# The shape parameter and the bimodality criterion

## Premises

**Student:** The claim is that one number built from three moments tells whether a density of states has one peak or two. I don't believe that three moments can count peaks.

**Lecturer:** Then we shall separate what can be proved from what is a convention. Take a Hermitian tight-binding Hamiltonian $H$ with a bounded spectrum, in an orthonormal basis of one orbital $|i\rangle$ per site. With eigenvalues $E_k$ and eigenstates $|\psi_k\rangle$, the local density of states at site $i$ and its average over the $N$ sites are

$$n_i(E)=\sum_k|\langle i|\psi_k\rangle|^2\,\delta(E-E_k),\qquad \bar n(E)=\frac1N\sum_k\delta(E-E_k).$$

For an infinite lattice we take the limit of large $N$. Both densities are non-negative and integrate to one. Let $n(E)$ stand for either, and write $\langle f\rangle=\int f(E)\,n(E)\,dE$. By a level I mean an energy that carries weight in $n$, whatever its degeneracy.

Put the zero of energy at the mean, so that $\langle E\rangle=0$. The central normalised moments are then $\mu_m=\langle E^m\rangle$, with $\mu_0=1$ and $\mu_1=0$. Inserting the eigenstates shows that $\mu_m=\langle i|H^m|i\rangle$ for the local density and $\mu_m=\mathrm{Tr}\,H^m/N$ for the average. Assume $\mu_2>0$, and define the skewness $\gamma$ and the shape parameter $s$ by

$$\gamma=\frac{\mu_3}{\mu_2^{3/2}},\qquad s=\frac{\mu_4}{\mu_2^2}-\frac{\mu_3^2}{\mu_2^3}-1. \tag{1}$$

**Student:** In what sense does that describe a shape?

**Lecturer:** Centring has removed the position of the spectrum. Stretching all energies by a positive factor $\lambda$ multiplies $\mu_m$ by $\lambda^m$, and these factors cancel in every term of (1). So $\gamma$ and $s$ depend on neither position nor width.

## From moments to recursion coefficients

**Student:** You subtract two things from $\mu_4/\mu_2^2$. The combination looks arbitrary, and I see no reason for it to stay positive.

**Lecturer:** It is a squared norm, and the recursion method shows of what. Use $\langle fg\rangle$ as a scalar product of real polynomials, and build orthonormal polynomials $P_m(E)$ by

$$b_{m+1}P_{m+1}=(E-a_m)P_m-b_mP_{m-1},\qquad a_m=\langle EP_m^2\rangle, \tag{2}$$

starting from $P_0=1$ and $P_{-1}=0$. The coefficient $b_{m+1}\ge0$ is the norm of the right-hand side, and the recursion stops if that norm is zero.

**Student:** I know the recursion as a rule for states. Why polynomials?

**Lecturer:** For a local density, set $|u_m\rangle=P_m(H)|i\rangle$. Then $\langle u_l|u_m\rangle=\langle P_lP_m\rangle$, so the states are orthonormal, and (2) says that $H$ acts on them as on a chain with site energies $a_m$ and couplings $b_m$. The polynomial form has the same content and covers the averaged density as well.

Now take the first step. We have $a_0=\langle E\rangle=0$, so $b_1P_1=E$. Normalising $P_1$ and evaluating $a_1$ gives

$$b_1^2=\mu_2,\qquad a_1=\frac{\langle E^3\rangle}{b_1^2}=\frac{\mu_3}{\mu_2}. \tag{3}$$

In the second step the right-hand side of (2) is $(E-a_1)E/b_1-b_1=Q(E)/b_1$, where

$$Q(E)=E^2-a_1E-\mu_2.$$

It is orthogonal to both earlier polynomials, since $\langle Q\rangle=\mu_2-\mu_2=0$ and $\langle EQ\rangle=\mu_3-a_1\mu_2=0$. Its norm defines $b_2$, so $b_1^2b_2^2=\langle Q^2\rangle$. Expand the square and average term by term:

$$\langle Q^2\rangle=\mu_4-2a_1\mu_3+(a_1^2-2\mu_2)\mu_2+2a_1\mu_2\mu_1+\mu_2^2.$$

With $\mu_1=0$ and $a_1=\mu_3/\mu_2$ this becomes

$$b_1^2b_2^2=\mu_4-\frac{\mu_3^2}{\mu_2}-\mu_2^2.$$

Divide by $b_1^4=\mu_2^2$, and the right-hand side is the definition of $s$:

$$\boxed{\,s=\frac{\langle Q^2\rangle}{\mu_2^2}=\left(\frac{b_2}{b_1}\right)^2\ge0\,} \tag{4}$$

The inequality holds because $Q^2$ and $n$ are both non-negative. The two subtracted terms in (1) are what is removed from $E^2$ by making it orthogonal to $E$ and to $1$.

## The case of equality

**Student:** So $s=0$ means that the chain breaks after two sites. Couldn't two very narrow bands do that as well as two levels?

**Lecturer:** Not if they have any width. The average of $Q^2$ vanishes if and only if all the weight lies at the zeros of $Q$. These are

$$E_\pm=\tfrac12\left(a_1\pm\sqrt{a_1^2+4\mu_2}\right)=\tfrac12\sqrt{\mu_2}\left(\gamma\pm\sqrt{\gamma^2+4}\right),$$

two distinct real energies. Both must be levels, because a single level would give $\mu_2=0$. Hence $s=0$ implies a two-level spectrum.

**Student:** And the converse? Two levels of very unequal weight might give a positive $s$.

**Lecturer:** Let the levels be $E_1$ and $E_2$, with any positive weights. The polynomial $(E-E_1)(E-E_2)$ vanishes on both. Its average is therefore zero, which gives $E_1E_2=-\mu_2$. The average of its product with $E$ is zero too, which gives $E_1+E_2=\mu_3/\mu_2=a_1$. So this polynomial is $Q$, and $s=0$. Thus **$s=0$ if and only if the spectrum has two levels**.

The weights are recorded in $\gamma$. From $p_-+p_+=1$ and $p_-E_-+p_+E_+=0$, the weight of the lower level is

$$p_-=\frac{E_+}{E_+-E_-}=\frac12\left(1+\frac{\gamma}{\sqrt{\gamma^2+4}}\right). \tag{5}$$

**Student:** That settles one value of $s$. What does a small positive value mean?

**Lecturer:** Choose any two trial energies $E_1$ and $E_2$. The product $(E-E_1)(E-E_2)$ differs from $Q$ by a polynomial $L$ of at most first degree, and $L$ is orthogonal to $Q$. The mean square of the product is therefore $\langle Q^2\rangle+\langle L^2\rangle$, which is least for $L=0$:

$$s=\frac{1}{\mu_2^2}\min_{E_1,E_2}\left\langle (E-E_1)^2(E-E_2)^2\right\rangle .$$

So $s$ measures how far the weight fails to sit at the best pair of energies.

## Why the dividing value is one

**Student:** Then small $s$ means close to two levels. But nothing so far singles out $s=1$.

**Lecturer:** Two families of symmetric spectra do. The first has three levels: weight $w$ at $E=0$, and weight $(1-w)/2$ at each of $\pm\epsilon$. Its moments are $\mu_2=(1-w)\epsilon^2$, $\mu_3=0$ and $\mu_4=(1-w)\epsilon^4$. Equation (1) gives

$$s=\frac{w}{1-w},\qquad w=\frac{s}{1+s}. \tag{6}$$

For $s<1$ the outer pair holds most of the weight, and for $s>1$ the central level does.

**Student:** Three spikes are not a band.

**Lecturer:** The second family is continuous. Take an infinite recursion chain with all $a_m=0$ and $b_m=b_2$ for $m\ge2$, and let $s\ge1/2$. For complex energy $\zeta$, the function $G(\zeta)=\langle(\zeta-E)^{-1}\rangle$ is the resolvent element on the first site, and $n(E)=-\mathrm{Im}\,G(E+i0)/\pi$. Eliminating the rest of the chain by block inversion gives

$$G=\frac1{\zeta-b_1^2g},\qquad g=\frac1{\zeta-b_2^2g}.$$

Here $g$ is the resolvent element at the end of the uniform remainder, which reproduces itself when one more site is removed. The root of this quadratic that falls off as $1/\zeta$ is

$$g=\frac{\zeta-\sqrt{\zeta^2-4b_2^2}}{2b_2^2}.$$

Just above the real axis, inside the band $|E|<2b_2$, the square root equals $i\sqrt{4b_2^2-E^2}$. Using $b_1^2/b_2^2=1/s$ we find

$$\frac1G=\frac{(2s-1)E+i\sqrt{4b_2^2-E^2}}{2s}.$$

The squared modulus of the numerator is $4s(s-1)E^2+4b_2^2=4s\,[b_1^2+(s-1)E^2]$. Inverting and taking the imaginary part gives

$$n(E)=\frac{\sqrt{4b_2^2-E^2}}{2\pi b_2^2}\;\frac{s}{1+(s-1)E^2/b_1^2}. \tag{7}$$

**Student:** You may have lost weight in poles outside the band.

**Lecturer:** That is why I required $s\ge1/2$. Above the band $g$ decreases with $E$, so $E-b_1^2g$ increases from its edge value $(2s-1)b_1^2/b_2$. That value is non-negative, so there is no zero above the band, and by symmetry none below it.

Now read (7). The first factor is a normalised semicircle, and at $s=1$ it is the whole density. The second factor equals $s$ at the band centre. For $s<1$ it depletes the centre and grows towards the two edges. For $s>1$ it enhances the centre and falls towards the edges. Both families thus divide at $b_2=b_1$, and we adopt this as the **bimodality criterion**: $s<1$ is called a bimodal tendency and $s>1$ a unimodal tendency.

**Student:** "Tendency" sounds like a way out. Does a dip open at the centre as soon as $s$ falls below one?

**Lecturer:** It does not. Expanding the two factors of (7) about the centre gives

$$\frac{n(E)}{n(0)}=1-\left(s-1+\frac1{8s}\right)\frac{E^2}{b_1^2}+O(E^4).$$

The centre is a minimum when the bracket is negative, that is, when $8s^2-8s+1<0$. Within our range this means $s<s_c$, where $s_c=(2+\sqrt2)/4$, or 0.854. Between $s_c$ and $1$ the centre is depleted relative to the semicircle but remains a maximum.

The expansion of (7) puts the opening of the dip at $s_c$ rather than at $1$, and you can see this by plotting the full density for four values of $s$ at the same second moment $\mu_2=b_1^2$. At $s=2$ the central peak stands above the semicircle of $s=1$, while at $s_c$, or 0.854, the top lies below it and is flat. At $s=3/5$ the centre is a minimum between two peaks near the band edges.

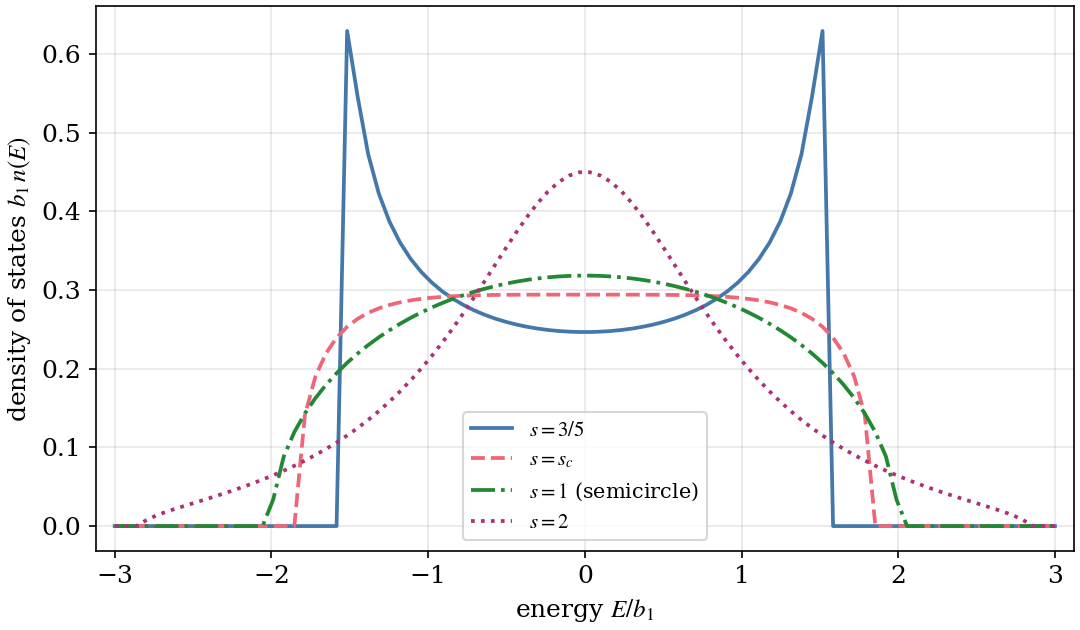

Nor does $s>1$ force a central peak. Put total weight $9/10$ symmetrically at $\pm\epsilon$ and total weight $1/10$ at $\pm3\epsilon$. Then $\mu_2=9\epsilon^2/5$ and $\mu_4=9\epsilon^4$, so $s=16/9$, with no weight at the centre.

**Student:** Then I was right, and $s$ proves nothing about peaks.

**Lecturer:** It proves something in one direction. Suppose that $n$ is a bounded symmetric density with a single peak, meaning that it does not increase with $|E|$. Slice it horizontally. This writes it as a mixture of normalised rectangles of half-width $W$, with weights $-2W\,dn(W)\ge0$ that add to one. A rectangle has second moment $W^2/3$ and fourth moment $W^4/5$. With a bar for the average over the mixture,

$$s=\frac95\,\frac{\overline{W^4}}{\left(\overline{W^2}\right)^2}-1\ \ge\ \frac45, \tag{8}$$

because the variance of $W^2$ is non-negative. A single rectangle attains the bound. So a symmetric spectrum with $s<4/5$ cannot be a single peak.

## Counting closed walks

**Student:** All this assumes that I know the spectrum. How do I get $s$ from a structure without diagonalising?

**Lecturer:** Take one s orbital per site, zero site energies, and a hopping element $-t$ with $t>0$ on every nearest-neighbour bond. All other elements are zero. Writing out the matrix product shows that $\langle i|H^m|i\rangle$ is $(-t)^m$ times the number of closed walks of $m$ steps from site $i$.

Let site $i$ have $z_i$ neighbours and lie on $T_i$ triangles and $q_i$ four-membered rings. A closed two-step walk goes out and back along one bond. A closed three-step walk goes round a triangle in either direction. A four-step walk $i\to j\to l\to k\to i$ falls into one of three classes:

- If $l=i$, it makes two independent excursions, in $z_i^2$ ways.
- If $l\ne i$ and $k=j$, it goes two steps out and retraces them, in $z_j-1$ ways for each neighbour $j$.
- If $l\ne i$ and $k\ne j$, it visits four different sites and goes round a ring, in $2q_i$ ways.

With $j$ running over the neighbours of $i$, the local moments are therefore

$$\mu_2=z_it^2,\qquad \mu_3=-2T_it^3,\qquad \mu_4=\Big[z_i^2+\sum_j(z_j-1)+2q_i\Big]t^4. \tag{9}$$

If all sites are equivalent and there are no triangles, then $\mu_4=(2z^2-z+2q)t^4$ and (1) becomes

$$s=1-\frac1z+\frac{2q}{z^2}. \tag{10}$$

**Student:** So more neighbours push $s$ up?

**Lecturer:** They do when $q=0$, but then $s$ stays below one for every $z$. By (10), $s>1$ requires $2q>z$, so it takes rings to cross the dividing value.

A four-membered ring needs two different two-step paths between the same pair of distinct sites. The chain has none. In the honeycomb and diamond lattices the non-zero two-step displacements are differences of two bond vectors, and these are all distinct, so $q=0$ again. In the square and simple cubic lattices each pair of perpendicular bonds at a site spans one ring.

| Lattice | $z$ | $q$ | $\mu_4/t^4$ | $s$ |
|---|---|---|---|---|
| chain | 2 | 0 | 6 | 1/2 |
| honeycomb | 3 | 0 | 15 | 2/3 |
| diamond | 4 | 0 | 28 | 3/4 |
| square | 4 | 4 | 36 | 5/4 |
| simple cubic | 6 | 12 | 90 | 3/2 |

Each of these lattices is bipartite: its sites form two sets, with every bond joining one set to the other. Reversing the signs of the orbitals on one set turns $H$ into $-H$ and leaves the weights $|\langle i|\psi_k\rangle|^2$ unchanged, so the density is symmetric. The first three have $s<4/5$, and by (8) none of them can be a single peak. Diamond and square have the same $z$, and their rings alone put them on opposite sides of $s=1$.

## What the shape does to the energy

**Student:** Why should the shape affect bonding, when a wider band lowers the energy anyway?

**Lecturer:** The width is fixed by a balance with repulsion, so we need an energy model. Take independent electrons, one per atom, filling the lowest states with two electrons each. Use the moments of the averaged density, and write the sum of the occupied energies as

$$U_{\rm bond}=-N\eta\sqrt{\mu_2}.$$

This defines $\eta$, which is independent of $t$ because every eigenvalue and $\sqrt{\mu_2}$ are proportional to $t$.

Assume that all $N_b$ bonds of a structure have the same length, that varying this length lets $t$ take any positive value, and that each bond carries a repulsion $At^2$ with one constant $A>0$. Each bond has two ends, so (9) gives the averaged moment $\mu_2=2N_bt^2/N$. The energy relative to separated atoms is then

$$U=N\left(\tfrac12A\mu_2-\eta\sqrt{\mu_2}\right).$$

This is a parabola in $\sqrt{\mu_2}$ with its minimum at $\sqrt{\mu_2}=\eta/A$. At the minimum,

$$t_*=\frac{\eta}{A}\sqrt{\frac{N}{2N_b}},\qquad U_*=-\frac{N\eta^2}{2A}. \tag{11}$$

The width has dropped out, and structures of equal $N$ are ranked by the shape quantity $\eta$.

**Student:** That is $\eta$, though, and not $s$.

**Lecturer:** For a symmetric spectrum $s$ bounds it. With one electron per atom the negative-energy states are full, the positive-energy states are empty, and states at zero contribute nothing. Hence $U_{\rm bond}/N=-\langle|E|\rangle$ and $\eta=\langle|E|\rangle/\sqrt{\mu_2}$. Apply the Cauchy–Schwarz inequality three times:

$$\langle|E|\rangle^2\le\mu_2,\qquad \mu_2^2\le\langle|E|\rangle\langle|E|^3\rangle,\qquad \langle|E|^3\rangle^2\le\mu_2\mu_4.$$

Squaring the second and inserting the third gives $\langle|E|\rangle^2\ge\mu_2^3/\mu_4$. Since $\mu_3=0$, we have $\mu_4/\mu_2^2=1+s$, and so

$$\frac1{\sqrt{1+s}}\le\eta\le1. \tag{12}$$

A smaller $s$ raises the guaranteed binding of a half-filled symmetric spectrum. The three-level family attains the lower bound, because it has $\eta=\sqrt{1-w}$, which by (6) equals $1/\sqrt{1+s}$.

## Illustration: linear, square and tetrahedral Na₄

**Lecturer:** Model Na₄ by four sites with one s orbital and one electron each. The linear cluster has three bonds, the square has four with no hopping across the diagonals, and the tetrahedron has six. For the repulsion take an assumed $A$ of 1.5 eV⁻¹. The resulting energies are those of this model.

**Student:** The linear cluster has two kinds of site. Do I average their values of $s$?

**Lecturer:** Average the moments, because they are linear in the density and $s$ is not. By (9), an end site has $\mu_2=t^2$ and $\mu_4=2t^4$, and an inner site has $\mu_2=2t^2$ and $\mu_4=5t^4$. The averages are $3t^2/2$ and $7t^4/2$, so $s=14/9-1=5/9$.

Every site of the square has $z=2$ and $q=1$, so (10) gives $s=1$. Every site of the tetrahedron has three neighbours, three triangles and three four-membered rings. Thus $\mu_2=3t^2$, $\mu_3=-6t^3$ and $\mu_4=21t^4$, and $s=7/3-4/3-1=0$.

**Student:** Then the tetrahedron must have two levels. Let me check that against the eigenvalues.

**Lecturer:** The characteristic polynomials $\det(E-H)$ are $E^4-3t^2E^2+t^4$ for the linear cluster, $E^2(E^2-4t^2)$ for the square and $(E+3t)(E-t)^3$ for the tetrahedron. The last has the two levels $-3t$ and $t$, as predicted. The square has $-2t,0,0,2t$, which is the three-level spectrum with $w=1/2$. The linear cluster has $\pm(\sqrt5+1)t/2$ and $\pm(\sqrt5-1)t/2$.

Filling the two lowest states gives $U_{\rm bond}=-2\sqrt5\,t$ for the linear cluster and $-4t$ for each of the other two. Dividing by $-4\sqrt{\mu_2}$ gives $\eta=\sqrt{5/6}$, $1/\sqrt2$ and $1/\sqrt3$, and (11) supplies the rest.

| Cluster | $s$ | $\eta$ | $t_*$ (eV) | $U_*$ (eV) |
|---|---|---|---|---|
| linear | 5/9 | 0.913 | 0.497 | −1.11 |
| square | 1 | 0.707 | 0.333 | −0.667 |
| tetrahedron | 0 | 0.577 | 0.222 | −0.444 |

The linear cluster lies 0.444 eV below the square, and its moments already fix that order. It is bipartite, so (12) applies, and $s=5/9$ guarantees an $\eta$ of at least 0.802. That exceeds the square's value of 0.707.

**Student:** But the tetrahedron is perfectly bimodal, and it is the least bound of the three. Doesn't that contradict (12)?

**Lecturer:** Equation (12) assumed a symmetric spectrum, and the triangles give the tetrahedron $\gamma=-2/\sqrt3$. By (5) its lower level has weight $p_-=1/4$, which is one of the four states. Two electrons fill that state, and the other two must cross the gap to the level at $+t$. The gap lies at quarter filling, while the cluster is half filled.

For four atoms with both $s=0$ and $\gamma=0$, take two separate dimers, with levels $\pm t$. Equation (12) then forces $\eta=1$, and (11) gives an energy of −1.33 eV, below all three connected clusters. Among those three, the model favours the linear one, at −1.11 eV: its spectrum is bimodal by the criterion, and its central gap separates the filled states from the empty ones.